Dear colleague,

In the model of step-flow growth used here, the widths of the two alternating kinds of terrace on a vicinal wurtzite surface of given tilt are set by the way each terrace shares its adatoms between its two steps. The seven problems below derive the steady width ratio, find when it is stable, and evaluate it for a model of InN(0 0 0 1) at low temperature.

Take the crystal as a stack of bilayers of height h along [0 0 0 1], each carried into the next by a half turn about that axis and a shift h along it. A bilayer has a threefold axis but no twofold one, and its edges facing [1 −1 0 0] and the opposite direction are inequivalent; call them A and B. The half turn exchanges these two directions, so on a surface tilted toward [1 −1 0 0] the steps of height h alternate between A and B.

Let x increase downhill, the direction in which the steps advance. The ascending step of a terrace is the one on its uphill side, and the descending step is the one on its downhill side. Going downhill you meet

step A, terrace 1 (width l₁), step B, terrace 2 (width l₂), step A, and so on.

I use four premises.

(i) The steps are straight, parallel and one bilayer high, and they exert no forces on each other.

(ii) Every terrace receives the same constant flux F of the growth-limiting species, counted in bilayers per unit time.

(iii) Each atom that lands on a terrace is incorporated without delay at one of its two steps. None desorbs, nucleates an island or passes to another terrace.

(iv) A constant fraction f₁ of the flux on terrace 1, and f₂ of that on terrace 2, feeds the ascending step. The rest feeds the descending step.

The equations hold as long as all widths are positive.

Problem 1. How do the widths change?

Find the velocities of the two steps and the equation of motion of l₁ when all pairs of terraces are alike.

Solution. Per unit length of step, a terrace of width l collects in unit time enough material to cover an area Fl with one bilayer. Step A is the ascending step of terrace 1 and the descending step of terrace 2, and for step B the roles are exchanged. The velocities are therefore

vA = F[f₁l₁ + (1 − f₂)l₂],
vB = F[f₂l₂ + (1 − f₁)l₁].   (1)

Terrace 1 widens when B, its front edge, advances, and narrows when A, its rear edge, advances. Hence dl₁/dt = vB − vA. Define the uphill biases

g₁ = 2f₁ − 1,   g₂ = 2f₂ − 1,

which lie between −1 and 1. Subtracting the velocities gives

dl₁/dt = F(g₂l₂ − g₁l₁) = −dl₂/dt.   (2)

The period L = l₁ + l₂ is conserved. The surface drops by 2h in one period, so a tilt angle θ fixes L = 2h/tan θ.

Problem 2. Which widths are steady?

Find the steady width ratio, the condition for it to exist, and the step velocity.

Solution. The widths are constant when vA = vB, which by (2) means g₁l₁ = g₂l₂. Marking steady values with an asterisk, we have for nonzero biases

r = l₁*/l₂* = (2f₂ − 1)/(2f₁ − 1).   (3)

With the abbreviation G = g₁ + g₂, the widths are

l₁* = Lg₂/G,   l₂* = Lg₁/G.   (4)

Both are positive if and only if g₁ and g₂ have the same sign. The terrace whose bias is larger in magnitude is then the narrower one. If one bias vanishes and the other does not, no steady state has two positive widths. If both vanish, (2) leaves any ratio unchanged.

Adding the two lines of (1) gives vA + vB = FL, so in the steady state each step moves at v = FL/2. Two steps pass a fixed point in the time L/v = 2/F. The growth rate along [0 0 0 1] is thus R = Fh, as conservation of the deposited material requires.

Problem 3. Is the steady ratio stable?

Widen every terrace 1 and narrow every terrace 2 by the same amount, and follow this alternating change in time. Treat biases of opposite sign as well.

Solution. Substituting l₂ = L − l₁ in (2) gives dl₁/dt = F(g₂L − Gl₁). For G ≠ 0 the solution is

l₁(t) = l₁* + [l₁(0) − l₁*] exp(−GFt).   (5)

The deviation decays if G = 2(f₁ + f₂ − 1) is positive and grows if G is negative. Problem 2 requires biases of the same sign, and G > 0 then makes both positive. A steady state with two positive widths therefore exists and attracts alternating changes if and only if

f₁ > 1/2 and f₂ > 1/2.   (6)

If both fractions are below 1/2, the ratio (3) is positive, but any deviation from it grows until one terrace closes.

The thickness grown in the time t is Rt, so under (6) the deviation falls by a factor e for each thickness

Λ = h/G.   (7)

If you measure both r and Λ, you can recover the separate biases from (3) and (7): g₁ = h/[Λ(1 + r)] and g₂ = rg₁.

For g₁ > 0 > g₂, both terms on the right of (2) are negative, and step A catches step B in a finite time. Equation (5) still holds for G ≠ 0, with l₁* from (4) now lying outside the interval from 0 to L. Setting l₁(0) = L/2 and l₁(t) = 0, we find that terrace 1 closes after the growth of

N = Ft = (1/G) ln[(g₁ − g₂)/(−2g₂)]   (8)

bilayers. For g₂ > 0 > g₁, exchange the labels.

Problem 4. What if the pairs differ from one another?

Show that condition (6) also damps disturbances that vary along the staircase.

Solution. Number the pairs downhill by m, and let ξ(m) and η(m) be the deviations of the widths of terraces 1 and 2 from (4). Put τ = Ft. Applying (1) to each step with its own two neighbouring terraces gives

dξ(m)/dτ = −g₁ξ(m) + f₂η(m) − (1 − f₂)η(m − 1),
dη(m)/dτ = −g₂η(m) + f₁ξ(m + 1) − (1 − f₁)ξ(m).

Take both deviations proportional to exp(iqm + λτ), with −π < q ≤ π, and write s = sin(q/2) and c = cos(q/2). The coefficient of η in the first equation becomes (g₂c + is) exp(−iq/2), and that of ξ in the second becomes (g₁c + is) exp(iq/2). A nonzero solution requires (λ + g₁)(λ + g₂) = (g₁c + is)(g₂c + is), or

λ² + Gλ + b − ip = 0,   with b = (1 + g₁g₂)s² and p = Gsc.   (9)

The roots are λ = −G/2 ± w, where w² = G²/4 − b + ip. For G > 0, both have negative real parts when |Re w| < G/2. Since 2(Re w)² = |w²| + Re w², this condition reads |w²| < G²/4 + b. Both sides are nonnegative, and squaring turns it into

G²b − p² = G²s²(g₁g₂ + s²) > 0.

Under (6) this holds for every q ≠ 0. At q = 0 the roots are −G, the alternating change of Problem 3, and 0, a uniform change of L that a fixed tilt excludes.

Problem 5. When are the fractions constant?

Set premise (iv) aside and compute the fraction f for a terrace of width l from diffusion and attachment.

Solution. Put the ascending step at x = 0 and the descending step at x = l. Assume quasi-static diffusion with coefficient D, and the same equilibrium adatom coverage at both steps. Let u(x) be the coverage in excess of that value, and let the steps take up adatoms at the rates κ↑u(0) and κ↓u(l). The arrows ↑ and ↓ denote the ascending and the descending step. With the attachment lengths d↑ = D/κ↑ and d↓ = D/κ↓,

Du″ + F = 0,   u(0) = d↑u′(0),   u(l) = −d↓u′(l).

The current into the ascending step is Du′(0) = fFl, by the definition of f. The differential equation and the first boundary condition then give

u(x) = (F/D)[fl(x + d↑) − x²/2].

The second boundary condition becomes f(l + d↑) − l/2 = (1 − f)d↓, so that

f = (d↓ + l/2)/(l + d↑ + d↓),
g = 2f − 1 = (d↓ − d↑)/(l + d↑ + d↓).   (10)

In the attachment-limited case, l ≪ d↑ + d↓, the width drops out:

f = d↓/(d↑ + d↓),   g = (d↓ − d↑)/(d↓ + d↑).   (11)

This is premise (iv). The bias in (10) equals that in (11) divided by 1 + l/(d↑ + d↓), which measures the error of taking it constant.

Problem 6. Which barriers give a stable ratio?

Let each attachment length be d = a exp(E/kT). Here a is a length common to all four attachment processes, E is the attachment barrier in excess of the diffusion barrier, k is Boltzmann's constant and T is the temperature. For attachment from the lower terrace, take E = E₀ at step A and E = E₀ + Δ at step B. For attachment from the upper terrace, add the same Ehrlich–Schwoebel barrier Eₛ at either step. Express (3) and (6) through these energies.

Solution. Terrace 1 has the barrier E₀ at its ascending step and E₀ + Δ + Eₛ at its descending step. Terrace 2 has E₀ + Δ at its ascending step and E₀ + Eₛ at its descending step. By (11), each bias is the hyperbolic tangent of the barrier difference divided by 2kT:

g₁ = tanh[(Eₛ + Δ)/(2kT)],
g₂ = tanh[(Eₛ − Δ)/(2kT)],
r = g₂/g₁.   (12)

Both biases are positive if and only if Eₛ > |Δ|. The Ehrlich–Schwoebel barrier must therefore exceed the difference between the two steps, because the adatoms of one terrace choose between an A step and a B step.

For 0 < Δ < Eₛ we have r < 1: the narrow terrace lies in front of step A, the step with the lower barriers. The ratio (12) tends to (Eₛ − Δ)/(Eₛ + Δ) for kT ≫ Eₛ + Δ and to 1 for kT ≪ Eₛ − Δ.

Problem 7. A model of InN(0 0 0 1) at low temperature

Suppose you grow InN(0 0 0 1) by metal-organic vapour epitaxy at T = 700 K and R = 0.03 nm/s, on a surface with tan θ = 0.02 toward [1 −1 0 0]. Model it as a wurtzite surface that obeys premises (i) to (iii), with indium as the growth-limiting species. Take the assumed parameters h = 0.3 nm, a = 0.3 nm, E₀ = 500 meV, Eₛ = 40 meV and Δ = 20 meV. All the numbers that follow belong to this model and are not data for InN.

(a) Find the fractions, the steady widths and the relaxation thickness.
(b) Check the premise of constant fractions.
(c) Find the ratio at 600 K.
(d) Find what happens at 700 K if the assumed Δ is raised to 60 meV.

Solution. (a) The flux is F = R/h = 0.100 bilayers per second, the period is L = 30 nm, and kT = 60.3 meV. Equation (12) gives g₁ = 0.460 and g₂ = 0.164, that is,

f₁ = 0.730,   f₂ = 0.582.

Both exceed 1/2, so the steady state is stable. Its ratio is

l₁*/l₂* = (2f₂ − 1)/(2f₁ − 1) = 0.357.

By (4), terraces of width 7.89 nm alternate with terraces of width 22.1 nm, and all steps move at 1.50 nm/s. By (7), an alternating deviation falls by a factor e for each Λ = 0.481 nm of growth, which takes 16.0 s.

(b) The attachment lengths are d↑ = 1190 nm and d↓ = 3230 nm on terrace 1, and d↑ = 1660 nm and d↓ = 2320 nm on terrace 2. The quantity l/(d↑ + d↓) is 0.0018 on terrace 1 and 0.0056 on terrace 2. Solving g₁l₁ = g₂l₂ at fixed L with the width-dependent biases (10) gives a ratio of 0.356, which is 0.38 percent below the value for constant fractions.

(c) At 600 K, equation (12) gives r = 0.365. Cooling thus moves the model's two widths closer together.

(d) Now Δ exceeds Eₛ, and the fractions are f₁ = 0.840 and f₂ = 0.418. The second is below 1/2 while the first is above it, so no steady state has two positive widths. Starting from equal widths, equation (8) shows that terrace 1 closes after 1.83 bilayers, or 0.549 nm of growth. At that moment each A step has reached the B step ahead of it, and the model surface consists of steps of height 2h spaced 30 nm apart.

Compare the stable case (a) with the closing case (d) in the figure, which follows l₁ from equal widths by equation (5), at T = 700 K, Eₛ = 40 meV and L = 30 nm. For Δ = 20 meV the width settles at 7.89 nm, whereas for Δ = 60 meV it reaches zero after 0.549 nm of growth. The curve between them is the borderline Δ = Eₛ, where g₂ vanishes and terrace 1 shrinks exponentially without closing in a finite time.

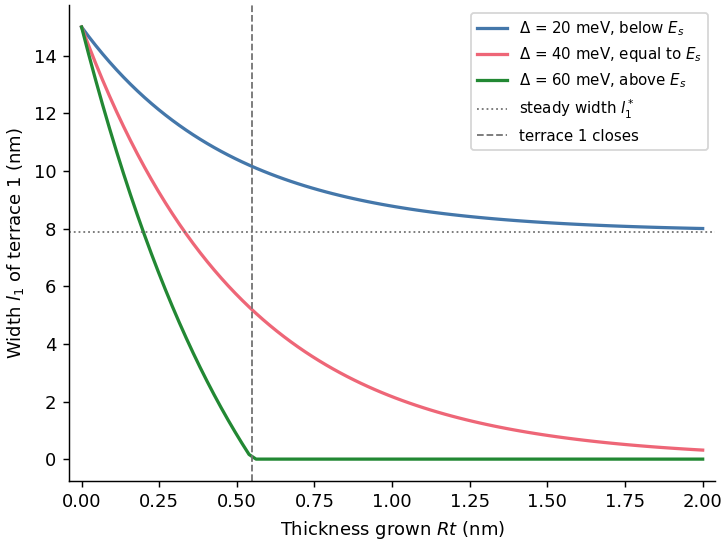

